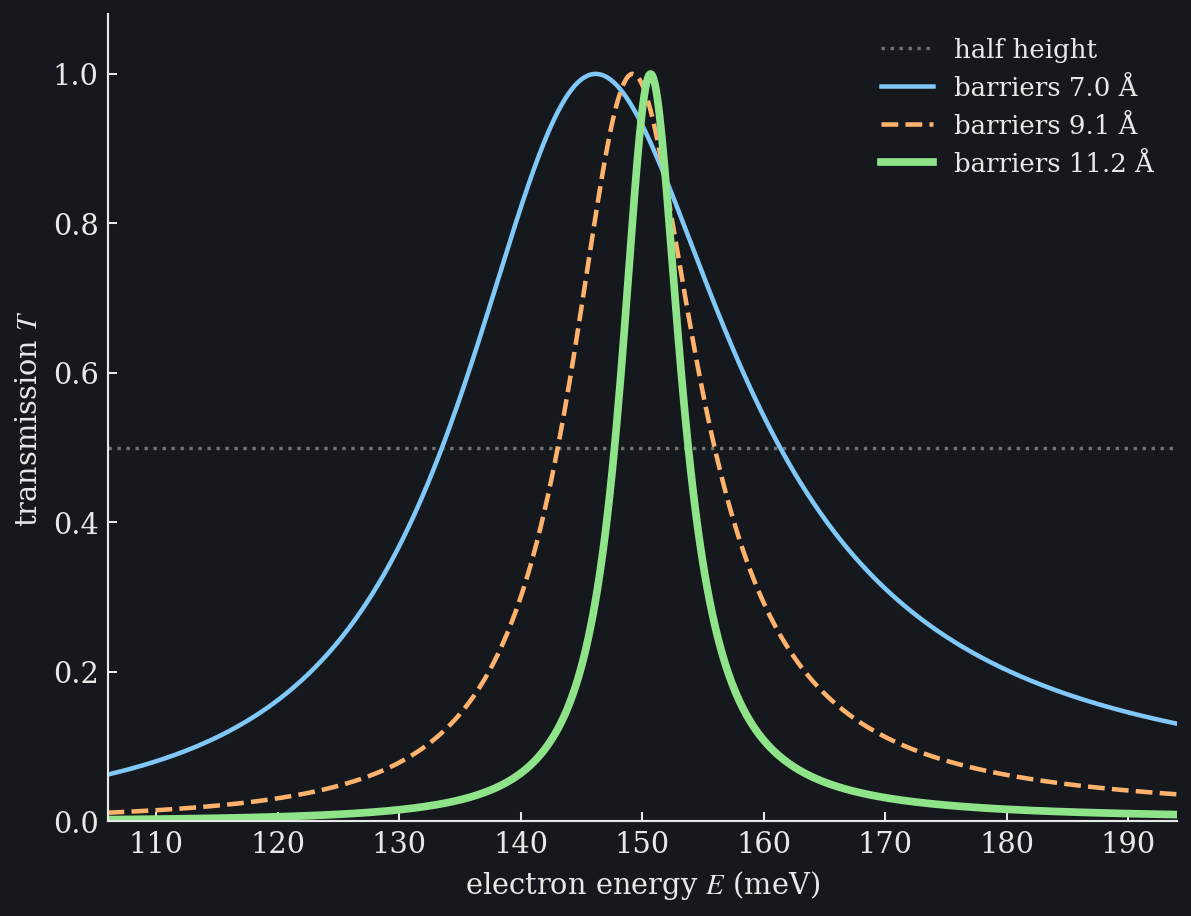

Electrons crossing a 39 Å well between two equal barriers, from a transfer-matrix calculation with effective masses. Thickening the barriers leaves the peak height alone. What it takes away is width, and fast.

Along the dotted line I read about 28 meV for blue and 6 meV for green. My guess is that the width measures how quickly an electron trapped in the well leaks out. Each escape attempt succeeds with a probability that goes roughly as $e^{-2\kappa b}$, where $b$ is the thickness of one barrier and $\kappa$ the decay constant of the wave inside it.

First check: the orange barriers are midway in thickness, so an exponential puts the orange width at the geometric mean of the other two, not halfway between them. I measured it on the dotted line. Geometric mean it is.

Now the slope. From blue to green, $b$ grows by 4.2 Å:

$$\kappa \approx \frac{\ln(28/6)}{2\times 4.2\ \text{Å}} \approx 0.18\ \text{Å}^{-1}$$

That should reveal how high the barrier is, though the energy axis stops far below its top. With the barrier mass of 0.148 electron masses and $\hbar^2/2m_0 = 3.81$ eV Å$^2$ ($m_0$ is the free-electron mass),

$$V_0 - E \approx \frac{3.81\times 0.18^2}{0.148} \approx 0.83\ \text{eV}.$$

Adding the peak energy, about 0.15 eV, gives $V_0 \approx 1.0$ eV. The model's input was 0.971 eV. Half a meV of misreading on the green width would move my answer by about 0.1 eV, so that's agreement.

The factor 2 matters. Had the width followed the wave's amplitude, $e^{-\kappa b}$, the same readings would demand a barrier of about 3.5 eV. Amplitude does set the level splitting between two weakly coupled identical wells; leaking out into open leads goes by probability.

Note for any real sample: layers under about 10 Å, so blue and orange here, are at the limit of this effective-mass description.

A run of the calculation behind this needed 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
